# Stretch frequencies of a symmetric collinear saddle A–B–A

## Premises and conventions

Three atoms lie on a line in the order A, B, A. Their masses are $m_A$, $m_B$, $m_A$, and their positions satisfy $x_1<x_2<x_3$. The following premises are used.

1. The nuclei move classically on one Born–Oppenheimer surface, which depends on the nuclear charges and positions but not on the nuclear masses. The surface is twice continuously differentiable near the point considered.
2. The two end atoms carry equal nuclear charges and have equal masses.
3. The surface has a stationary point at a collinear geometry with equal bond lengths $r^\ddagger$.
4. Displacements from this point are small, so the potential is kept to second order.

The mass of an atom includes its electrons. The bond lengths and their displacements are

$$
r_1=x_2-x_1,\qquad r_2=x_3-x_2,\qquad q_i=r_i-r^\ddagger .
$$

Let $V(r_1,r_2)$ be the potential restricted to collinear configurations. The force constants are its full second derivatives at the stationary point,

$$
F_{ij}=\left.\frac{\partial^2V}{\partial r_i\,\partial r_j}\right|_{r_1=r_2=r^\ddagger}.
$$

The result to be derived is

$$
\omega_s^2=\frac{F_{11}+F_{12}}{m_A},\qquad
\omega_a^2=(F_{11}-F_{12})\left(\frac1{m_A}+\frac2{m_B}\right),
$$

where $s$ denotes the symmetric and $a$ the antisymmetric stretch. When $F_{12}>|F_{11}|$, the point is an index-one saddle in the space of the two stretches, and $\omega_a$ is imaginary.

## Why the stretches can be treated on the line

Let atom $i$ have the longitudinal displacement $\xi_i$ and the transverse displacements $y_i$, $z_i$. Rotating the whole molecule by $\pi$ about its axis leaves the potential unchanged. The rotation acts as

$$
(\xi_i,y_i,z_i)\longrightarrow(\xi_i,-y_i,-z_i).
$$

A term $\xi_i y_j$ or $\xi_i z_j$ in the quadratic expansion would change sign, so its coefficient must vanish. The Cartesian kinetic energy has no cross terms either. In the harmonic problem the longitudinal motion is therefore separate from the transverse motion, and the stretches follow from motion on the line.

## The quadratic potential

Because the end atoms carry equal charges, reflecting the molecule gives

$$
V(r_1,r_2)=V(r_2,r_1).
$$

Differentiating twice and setting $r_1=r_2=r^\ddagger$ yields $F_{11}=F_{22}$. The first derivatives vanish by premise 3. With $V_0=V(r^\ddagger,r^\ddagger)$, the expansion to second order is

$$
V=V_0+\tfrac12F_{11}(q_1^2+q_2^2)+F_{12}q_1q_2
=V_0+\tfrac12\,\mathbf q^{T}\mathbf F\,\mathbf q,
\qquad
\mathbf F=\begin{pmatrix}F_{11}&F_{12}\\F_{12}&F_{11}\end{pmatrix}.
$$

## The kinetic energy in bond lengths

Let $M=2m_A+m_B$ be the total mass and $X$ the centre of mass. Since $x_1=x_2-r_1$ and $x_3=x_2+r_2$,

$$
MX=m_A(x_2-r_1)+m_Bx_2+m_A(x_2+r_2)=Mx_2+m_A(r_2-r_1),
$$

and hence

$$
x_2=X-\frac{m_A}{M}(r_2-r_1).
$$

Write $d=\dot r_2-\dot r_1$. The kinetic energy is

$$
\begin{aligned}
T&=\tfrac12m_A(\dot x_2-\dot r_1)^2+\tfrac12m_B\dot x_2^2+\tfrac12m_A(\dot x_2+\dot r_2)^2\\
&=\tfrac12M\dot x_2^2+m_A\dot x_2d+\tfrac12m_A(\dot r_1^2+\dot r_2^2).
\end{aligned}
$$

Now insert $\dot x_2=\dot X-m_Ad/M$. The first two terms become

$$
\tfrac12M\dot X^2-m_A\dot Xd+\frac{m_A^2d^2}{2M}
+m_A\dot Xd-\frac{m_A^2d^2}{M}
=\tfrac12M\dot X^2-\frac{m_A^2d^2}{2M}.
$$

The terms linear in $\dot X$ cancel, so the centre of mass separates. Since $\dot r_i=\dot q_i$,

$$
T=\tfrac12M\dot X^2+\tfrac12\,\dot{\mathbf q}^{T}\mathbf K\,\dot{\mathbf q},
$$

with

$$
K_{11}=K_{22}=m_A-\frac{m_A^2}{M}=\frac{m_A(m_A+m_B)}{M},
\qquad K_{12}=K_{21}=\frac{m_A^2}{M}.
$$

Wilson's matrix $\mathbf G$ is the inverse of $\mathbf K$. For the inversion, note that

$$
K_{11}+K_{12}=\frac{m_A(2m_A+m_B)}M=m_A,
\qquad
K_{11}-K_{12}=\frac{m_Am_B}{M}.
$$

The determinant is the product of these two factors, $\det\mathbf K=m_A^2m_B/M$. Therefore

$$
G_{11}=G_{22}=\frac{K_{11}}{\det\mathbf K}=\frac{m_A+m_B}{m_Am_B}=\frac1{m_A}+\frac1{m_B},
\qquad
G_{12}=G_{21}=-\frac{K_{12}}{\det\mathbf K}=-\frac1{m_B}.
$$

The negative off-diagonal element reflects the shared atom B: moving it to the right lengthens $r_1$ and shortens $r_2$.

## Solving the GF problem

Lagrange's equations for $q_1$ and $q_2$ are

$$
\mathbf K\ddot{\mathbf q}=-\mathbf F\mathbf q,
\qquad\text{or}\qquad
\ddot{\mathbf q}=-\mathbf G\mathbf F\mathbf q .
$$

The trial solution $\mathbf q=\mathbf c\,e^{-i\omega t}$ gives the eigenvalue problem

$$
\mathbf G\mathbf F\,\mathbf c=\omega^2\mathbf c .
$$

Both matrices have equal diagonal elements and equal off-diagonal elements. For any matrix of this form,

$$
\begin{pmatrix}a&b\\b&a\end{pmatrix}\begin{pmatrix}1\\ \pm1\end{pmatrix}
=(a\pm b)\begin{pmatrix}1\\ \pm1\end{pmatrix}.
$$

The vectors $(1,1)^T$ and $(1,-1)^T$ are thus eigenvectors of $\mathbf F$ and of $\mathbf G$, and hence of their product. The eigenvalues multiply. For the symmetric vector,

$$
\omega_s^2=(G_{11}+G_{12})(F_{11}+F_{12})
=\left(\frac1{m_A}+\frac1{m_B}-\frac1{m_B}\right)(F_{11}+F_{12})
=\frac{F_{11}+F_{12}}{m_A}.
$$

For the antisymmetric vector,

$$
\omega_a^2=(G_{11}-G_{12})(F_{11}-F_{12})
=\left(\frac1{m_A}+\frac2{m_B}\right)(F_{11}-F_{12}).
$$

The two vectors are linearly independent, so they exhaust the two-dimensional stretch space.

## Index of the stationary point

Introduce the normalised symmetry coordinates

$$
S=\frac{q_1+q_2}{\sqrt2},\qquad A=\frac{q_1-q_2}{\sqrt2}.
$$

In these coordinates the potential and the internal kinetic energy are both diagonal:

$$
V=V_0+\tfrac12(F_{11}+F_{12})S^2+\tfrac12(F_{11}-F_{12})A^2,
$$

$$
T_{\rm int}=\tfrac12m_A\dot S^2+\tfrac12\mu_a\dot A^2,
\qquad
\mu_a=\frac{m_Am_B}{2m_A+m_B}=\left(\frac1{m_A}+\frac2{m_B}\right)^{-1}.
$$

The index in the stretch space is the number of negative curvatures of $V$ there. Because $m_A$ and $\mu_a$ are positive, $\omega_s^2$ and $\omega_a^2$ have the signs of $F_{11}+F_{12}$ and $F_{11}-F_{12}$. The masses change the frequencies but not the index.

A saddle that is stable in $S$ and unstable in $A$ requires

$$
F_{11}+F_{12}>0\quad\text{and}\quad F_{11}-F_{12}<0.
$$

These inequalities say that $F_{12}>-F_{11}$ and $F_{12}>F_{11}$. Together they are equivalent to

$$
F_{12}>|F_{11}|.
$$

The sign of $F_{11}$ itself is not restricted. Under this condition $\omega_a=i\kappa$, with the sign of the root chosen by convention and

$$
\kappa=\sqrt{(F_{12}-F_{11})\left(\frac1{m_A}+\frac2{m_B}\right)}>0.
$$

The remaining cases follow from the same two curvatures:

- If $F_{12}<-|F_{11}|$, the index is also one, but the symmetric stretch is the unstable one.
- If $|F_{12}|<|F_{11}|$, the curvatures have the same sign. The point is a minimum in the stretch space for $F_{11}>0$ and a maximum for $F_{11}<0$.
- If $|F_{12}|=|F_{11}|$, at least one curvature vanishes, and the quadratic form is degenerate.

In three dimensions, the number of negative bending curvatures is added to the stretch index. An index-one saddle of the full surface with $F_{12}>|F_{11}|$ therefore has no negative bending curvature.

## Atomic displacements and a Cartesian check

Hold the centre of mass at rest at its equilibrium position. The relation for $x_2$ then gives

$$
\xi_2=\frac{m_A}{M}(q_1-q_2),\qquad \xi_1=\xi_2-q_1,\qquad \xi_3=\xi_2+q_2 .
$$

For the symmetric stretch, $q_1=q_2=q$ and

$$
(\xi_1,\xi_2,\xi_3)=q\,(-1,0,1).
$$

Atom B stays at rest, which explains why $m_B$ is absent from $\omega_s$. For the antisymmetric stretch, $q_1=-q_2=q$ and

$$
(\xi_1,\xi_2,\xi_3)=\frac qM\,(-m_B,\,2m_A,\,-m_B).
$$

The end atoms move together, opposite to atom B.

Newton's equations provide a check that does not use $\mathbf G$. By the chain rule,

$$
\begin{aligned}
m_A\ddot\xi_1&=F_{11}q_1+F_{12}q_2,\\
m_B\ddot\xi_2&=-(F_{11}-F_{12})(q_1-q_2),\\
m_A\ddot\xi_3&=-F_{12}q_1-F_{11}q_2.
\end{aligned}
$$

In the symmetric stretch, the first equation becomes $m_A\ddot\xi_1=-(F_{11}+F_{12})\xi_1$. The third has the same form in $\xi_3$, and the second gives zero force on B. This reproduces $\omega_s^2$.

In the antisymmetric stretch, $q=-M\xi_1/m_B$ and $q=M\xi_2/(2m_A)$. The first two equations become

$$
\ddot\xi_1=-\frac{M(F_{11}-F_{12})}{m_Am_B}\,\xi_1,
\qquad
\ddot\xi_2=-\frac{M(F_{11}-F_{12})}{m_Am_B}\,\xi_2 .
$$

The third equation agrees with the first, since $\xi_3=\xi_1$. The common factor equals $\omega_a^2$, because $M/(m_Am_B)=1/m_A+2/m_B$.

The displacements also give the share of the kinetic energy carried by B in the antisymmetric stretch:

$$
\frac{m_B(2m_A)^2}{m_B(2m_A)^2+2m_Am_B^2}=\frac{2m_A}{2m_A+m_B}.
$$

## The antisymmetric stretch as reaction coordinate

From here on, $F_{12}>|F_{11}|$. Increasing $A$ lengthens $r_1$ relative to $r_2$, so B moves from the left end atom towards the right one. The line $A=0$, equivalently $r_1=r_2$, separates the two arrangements.

The mass-weighted coordinates $Q_s=\sqrt{m_A}\,S$ and $Q_a=\sqrt{\mu_a}\,A$ turn the potential into

$$
V=V_0+\tfrac12\omega_s^2Q_s^2-\tfrac12\kappa^2Q_a^2 .
$$

A steepest-descent path with parameter $\tau$ obeys $dQ/d\tau=-\partial V/\partial Q$, so

$$
Q_s(\tau)=Q_s(0)e^{-\omega_s^2\tau},\qquad Q_a(\tau)=Q_a(0)e^{\kappa^2\tau}.
$$

A path that starts at the saddle must approach it as $\tau\to-\infty$. This requires $Q_s(0)=0$. Within the quadratic potential, the two descending branches therefore run along $+A$ and $-A$.

The actual motion along this coordinate satisfies $\ddot A=\kappa^2A$. Its solution is

$$
A(t)=A(0)\cosh\kappa t+\frac{\dot A(0)}{\kappa}\sinh\kappa t,
$$

and its conserved energy is

$$
E_a=\tfrac12\mu_a\dot A^2-\tfrac12\mu_a\kappa^2A^2 .
$$

If $E_a>0$, then $\dot A^2=2E_a/\mu_a+\kappa^2A^2$ is bounded below by a positive number. The velocity cannot change sign, and the trajectory crosses $A=0$ exactly once. If $E_a<0$, then $A^2\ge-2E_a/(\mu_a\kappa^2)>0$, and the trajectory never reaches $A=0$. In the quadratic stretch model, the line $r_1=r_2$ is thus free of recrossing.

## Replacing the central atom

Let B be replaced by an isotope B′ while the end atoms stay the same. By premise 1, the force constants do not change. The symmetric frequency is then unchanged, whereas

$$
\frac{\kappa_{B}}{\kappa_{B'}}=
\sqrt{\frac{1/m_A+2/m_B}{1/m_A+2/m_{B'}}} .
$$

The force constants cancel from this ratio. If B′ is the same isotope as the end atoms, $m_{B'}=m_A$ and

$$
\frac{\kappa_B}{\kappa_A}=\sqrt{\frac13\left(1+\frac{2m_A}{m_B}\right)} .
$$

## Numerical illustration: H–Mu–H on the H₃ surface

Muonium, Mu, consists of a positive muon and an electron. The muon has the charge of a proton and is treated here as a nucleus, so premise 1 places H–Mu–H and H–H–H on the same surface. The given masses are $m_{\rm H}$ = 1.008 amu and $m_{\rm Mu}$ = 0.114 amu.

The stretch saddle is represented by a quadratic model with assumed force constants $F_{11}$ = 100 N/m and $F_{12}$ = 150 N/m. They satisfy $F_{12}>|F_{11}|$, so the model point has index one in the stretch space. The two curvatures are

- $F_{11}+F_{12}$ = 250 N/m,
- $F_{11}-F_{12}$ = −50 N/m.

**Symmetric stretch.** Division by $m_{\rm H}$ and a square root give $\omega_s$ = 3.86 × 10¹⁴ s⁻¹. The corresponding wavenumber $\omega_s/(2\pi c)$ is 2052 cm⁻¹. It is the same for H–Mu–H and H–H–H.

**Antisymmetric stretch.** The inverse reduced mass is

$1/m_{\rm H}+2/m_{\rm Mu}$ = 18.54 amu⁻¹.

Multiplication by $F_{12}-F_{11}$ and a square root give $\kappa$ = 7.47 × 10¹⁴ s⁻¹. The frequency is $\omega_a=i\kappa$, with $\kappa/(2\pi c)$ = 3966 cm⁻¹. For H–H–H, the same force constants give 1589 cm⁻¹.

The ratio of the two imaginary frequencies is 2.496. It follows from the masses alone and does not depend on the assumed force constants. In the antisymmetric stretch of H–Mu–H, the displacement of Mu is 17.7 times that of each H atom in magnitude, and Mu carries 94.6 % of the kinetic energy. Substituting Mu for the central H thus raises the barrier frequency while leaving the symmetric stretch unchanged.

How do the two stretch frequencies depend on the mass of the central atom? The plot shows $\omega_s/(2\pi c)$ and $\kappa/(2\pi c)$ against $m_B$, with the end atoms kept at $m_{\rm H}$ = 1.008 amu and the assumed force constants at $F_{11}$ = 100 N/m and $F_{12}$ = 150 N/m. The symmetric stretch gives a horizontal line, whereas $\kappa$ falls as B becomes heavier and drops below $\omega_s$ between the masses of Mu and H.

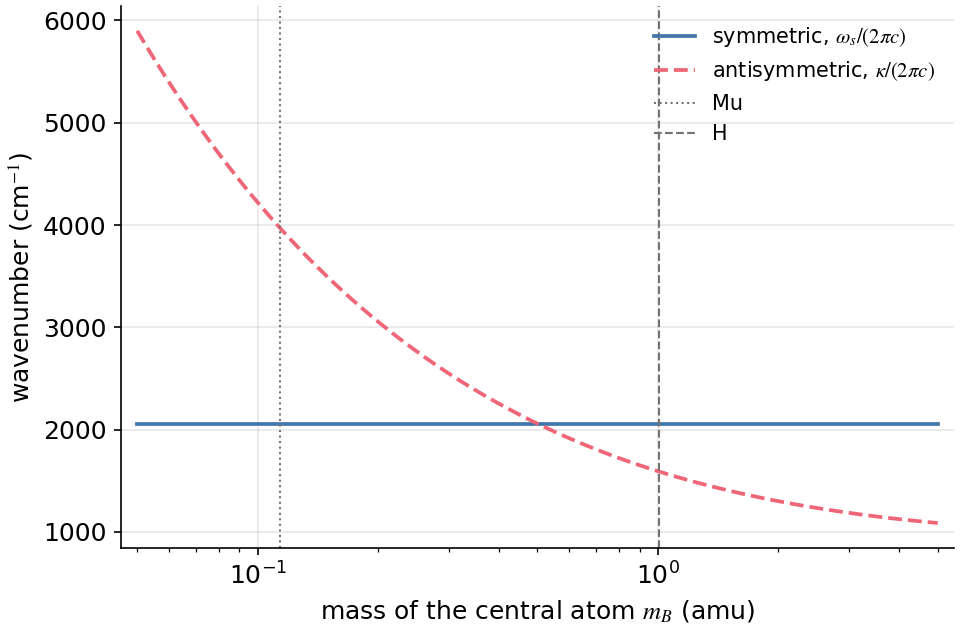

